# Two freeze-out slopes reveal residual compensation

## Statement

An n-type GaN layer contains oxygen donors of concentration $N_D$ and carbon acceptors of concentration $N_A$, with $0\le N_A<N_D$. Let $n$ be the electron concentration, $E_D>0$ the donor ionization energy and $g$ the degeneracy of the neutral donor divided by that of the ionized donor. Under the premises below,

$$\frac{n(n+N_A)}{N_D-N_A-n}=K(T),\qquad K(T)=\frac{N_c(T)}{g}\,e^{-E_D/kT}. \tag{1}$$

Here $N_c\propto T^{3/2}$ is the effective density of states of the conduction band. With $\beta=1/kT$, define the prefactor-corrected slope

$$W_r=-\frac{d}{d\beta}\ln\!\left(n\,T^{-3r/2}\right), \tag{2}$$

where $r=1/2$ or $r=1$ is the power of $K$ that $n$ follows. Then:

- **Half slope:** $W_{1/2}\to E_D/2$ when $N_A\ll n\ll N_D$.
- **Full slope:** $W_1\to E_D$ when $n\ll N_A$ and $n\ll N_D-N_A$.
- **Compensation:** the two limiting lines of $\ln n$ against $1/T$ cross at the concentration

$$n_x=\frac{N_AN_D}{N_D-N_A},\qquad\text{so that}\qquad N_A=\frac{n_xN_D}{N_D+n_x}. \tag{3}$$

The full slope needs both of its conditions. If $N_D-N_A$ is much smaller than $N_A$, then $n\ll N_A$ holds even when nearly all uncompensated donors are ionized and $n$ is nearly constant.

## Premises

1. The layer is uniform, neutral and in thermal equilibrium.
2. The conduction band is parabolic with isotropic mass $m^*$, and the electrons are nondegenerate: $E_C-E_F\gg kT$.
3. Each donor is either ionized, with charge $+e$, or neutral, with one electron in a single level at $E_d=E_C-E_D$.
4. Each acceptor has captured one electron and carries charge $-e$.
5. The hole concentration $p$ is negligible in the charge balance.
6. $N_D$, $N_A$, $E_D$, $g$ and $m^*$ do not depend on temperature.

## Proof

### Step 1: electrons in the band

With energy $\varepsilon$ measured from $E_C$ and both spins counted, the density of states is $(2m^*/\hbar^2)^{3/2}\sqrt{\varepsilon}/2\pi^2$. Premise 2 replaces the Fermi function by $e^{-(E_C+\varepsilon-E_F)/kT}$. Since $\int_0^\infty\sqrt{\varepsilon}\,e^{-\varepsilon/kT}d\varepsilon=\tfrac{\sqrt\pi}{2}(kT)^{3/2}$,

$$n=N_c\,e^{-(E_C-E_F)/kT},\qquad N_c=2\left(\frac{m^*kT}{2\pi\hbar^2}\right)^{3/2}. \tag{4}$$

### Step 2: electrons on the donors

Relative to the ionized donor, the neutral donor has the grand-canonical weight $g\,e^{(E_F-E_d)/kT}$. The concentrations of ionized and neutral donors therefore satisfy

$$\frac{N_D^+}{N_D^0}=\frac1g\,e^{(E_d-E_F)/kT}.$$

Multiplication by (4) removes the Fermi level:

$$\frac{n\,N_D^+}{N_D^0}=\frac{N_c}{g}\,e^{-(E_C-E_d)/kT}=K(T). \tag{5}$$

### Step 3: charge balance

Premises 1, 4 and 5 give $N_D^+=n+N_A$. Hence $N_D^0=N_D-N_A-n$, and (5) becomes (1).

On $0<n<N_D-N_A$, the numerator of (1) increases with $n$ and the denominator decreases. The left side thus rises from zero without bound, and each $K>0$ fixes one $n$. Solving the quadratic equation gives

$$n=\frac{2(N_D-N_A)K}{N_A+K+\sqrt{(N_A+K)^2+4(N_D-N_A)K}}. \tag{6}$$

Both temperature factors in $K$ increase with $T$, so cooling lowers $n$.

### Step 4: the slope at any concentration

Take the logarithm of (1) and differentiate:

$$\left[1+\frac{n}{n+N_A}+\frac{n}{N_D-N_A-n}\right]d\ln n=d\ln K.$$

The local power $s=d\ln n/d\ln K$ is therefore

$$s=\left[1+\frac{n}{n+N_A}+\frac{n}{N_D-N_A-n}\right]^{-1}. \tag{7}$$

Because $K\propto\beta^{-3/2}e^{-\beta E_D}$,

$$-\frac{d\ln K}{d\beta}=E_D+\tfrac32kT.$$

The factor $T^{-3r/2}$ in (2) is proportional to $\beta^{3r/2}$ and contributes $-\tfrac32r\,kT$ to the slope. Thus

$$W_r=s\left(E_D+\tfrac32kT\right)-\tfrac32r\,kT
=rE_D+(s-r)\left(E_D+\tfrac32kT\right). \tag{8}$$

The corrected slope equals $rE_D$ when $s=r$, and the last term gives its deviation otherwise.

### Step 5: the two limits

For $N_A\ll n\ll N_D$, the second term in the bracket of (7) tends to 1 and the third to 0. Hence $s\to1/2$, and (8) with $r=1/2$ gives $W_{1/2}\to E_D/2$. Equation (1) reduces to the half-slope line

$$n_h=\sqrt{N_DK}. \tag{9}$$

For $n\ll N_A$ and $n\ll N_D-N_A$, both terms tend to 0. Hence $s\to1$, and (8) with $r=1$ gives $W_1\to E_D$. Equation (1) reduces to the full-slope line

$$n_f=\frac{N_D-N_A}{N_A}\,K. \tag{10}$$

As $T\to0$, $K\to0$ and $n\to0$, so every layer with $N_A>0$ reaches the full slope within this model. The half slope precedes it on cooling if $N_A\ll N_D$ leaves room for the first window.

### Step 6: what the slopes say about acceptors

Equations (9) and (10) give, at every temperature,

$$\frac{n_h^2}{n_f}=\frac{N_AN_D}{N_D-N_A}. \tag{11}$$

Where the lines cross, $n_h=n_f=n_x$, and the left side equals $n_x$. This proves (3).

The power $s$ also marks compensation. By (7), $s>1/2$ means

$$\frac{n}{N_D-N_A-n}<\frac{N_A}{n+N_A}.$$

Clearing the positive denominators and adding $N_A^2$ to both sides gives

$$(n+N_A)^2<N_AN_D. \tag{12}$$

For $N_A=0$ this has no solution with $n>0$. A local power above $1/2$ therefore requires acceptors under the stated premises. The value $s=1/2$ is reached when the ionized-donor concentration equals $\sqrt{N_AN_D}$. $\blacksquare$

## Numerical illustration: two GaN layers

Two model layers share an assumed donor ionization energy of 30 meV, an assumed electron mass of 0.2 $m_e$ and an assumed degeneracy ratio $g=$ 2. Both contain 10¹⁷ cm⁻³ oxygen donors. Layer A has 10¹³ cm⁻³ carbon acceptors and layer B has 5 × 10¹⁶ cm⁻³. Equation (6) gives these concentrations:

| $T$ (K) | $n$ in layer A (cm⁻³) | $n$ in layer B (cm⁻³) |
|---|---|---|
| 14 | 1.79 × 10⁹ | not used |
| 16 | 4.88 × 10¹⁰ | not used |
| 38 | 7.21 × 10¹⁴ | 5.31 × 10¹² |
| 42 | 1.20 × 10¹⁵ | 1.48 × 10¹³ |

**Premises checked.** The largest $n/N_c$ in the table is 0.010, which supports the nondegenerate form. For the holes, the model takes a constant gap of 3.44 eV, the compiled value at 300 K (Wing 2021), and an assumed hole mass of 1 $m_e$. With $np=N_cN_v e^{-E_g/kT}$, where $N_v$ is (4) with the hole mass, the largest $\log_{10}(p/n)$ in the table is −404. Holes are negligible in the charge balance.

**Slopes.** Integrating (2) between temperatures $T_a<T_b$ gives the mean corrected slope

$$\overline{W}_r=\frac{\ln\!\left[\dfrac{n(T_b)}{n(T_a)}\left(\dfrac{T_a}{T_b}\right)^{3r/2}\right]}{1/kT_a-1/kT_b}. \tag{13}$$

- Layer A, 38 to 42 K, $r=1/2$: 15.0 meV, the half slope.
- Layer A, 14 to 16 K, $r=1$: 30.0 meV, the full slope.
- Layer B, 38 to 42 K, $r=1$: 30.0 meV, the full slope already in the upper temperature interval.

**Acceptor concentration in layer A.** Put the half-slope line through the point at $T_3=$ 38 K and the full-slope line through the point at $T_1=$ 14 K. Use the measured-style full slope $\overline W_1$ of layer A as the ionization energy in both. Equation (11) then becomes

$$n_x=\frac{n(T_3)^2}{n(T_1)}\left(\frac{T_1}{T_3}\right)^{3/2}\exp\!\left[-\overline W_1\left(\frac1{kT_1}-\frac1{kT_3}\right)\right].$$

The result is $n_x=$ 1.00 × 10¹³ cm⁻³. With the known $N_D$, equation (3) returns $N_A=$ 1.00 × 10¹³ cm⁻³, against the 10¹³ cm⁻³ put into the model. The two slopes and the position of their crossing thus recover the residual acceptor concentration of layer A.

On cooling, the curve of layer A bends from the half-slope line to the full-slope line, and the two lines cross at $n_x$. Layer B shows no such bend and follows the full slope throughout. The plot shows $n$ from (6) against $1/T$, with $N_D=$ 10¹⁷ cm⁻³, $E_D=$ 30 meV, $g=$ 2 and $m^*=$ 0.2 $m_e$ held fixed, and the lines are (9) and (10) for layer A.

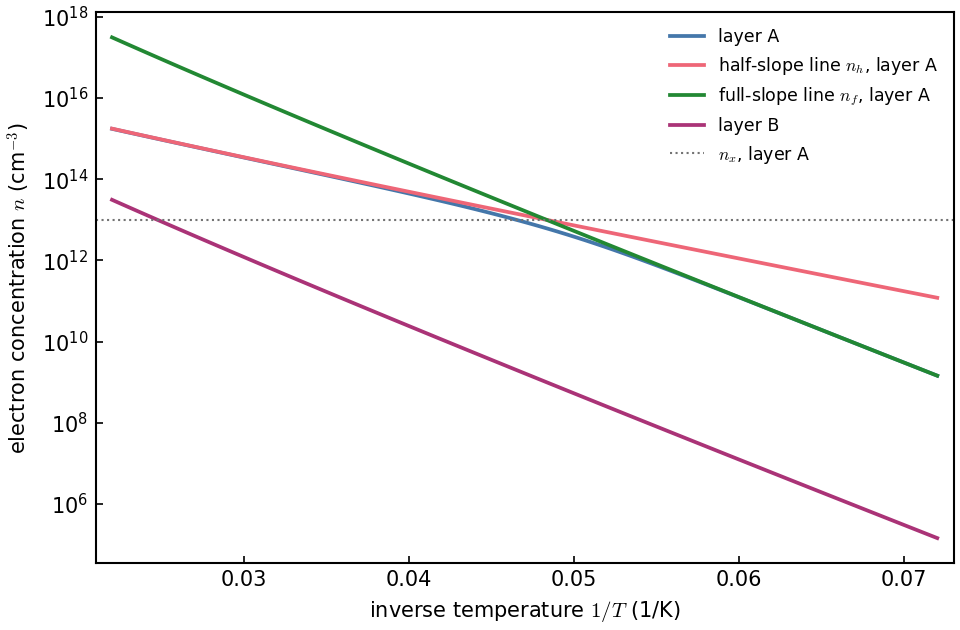

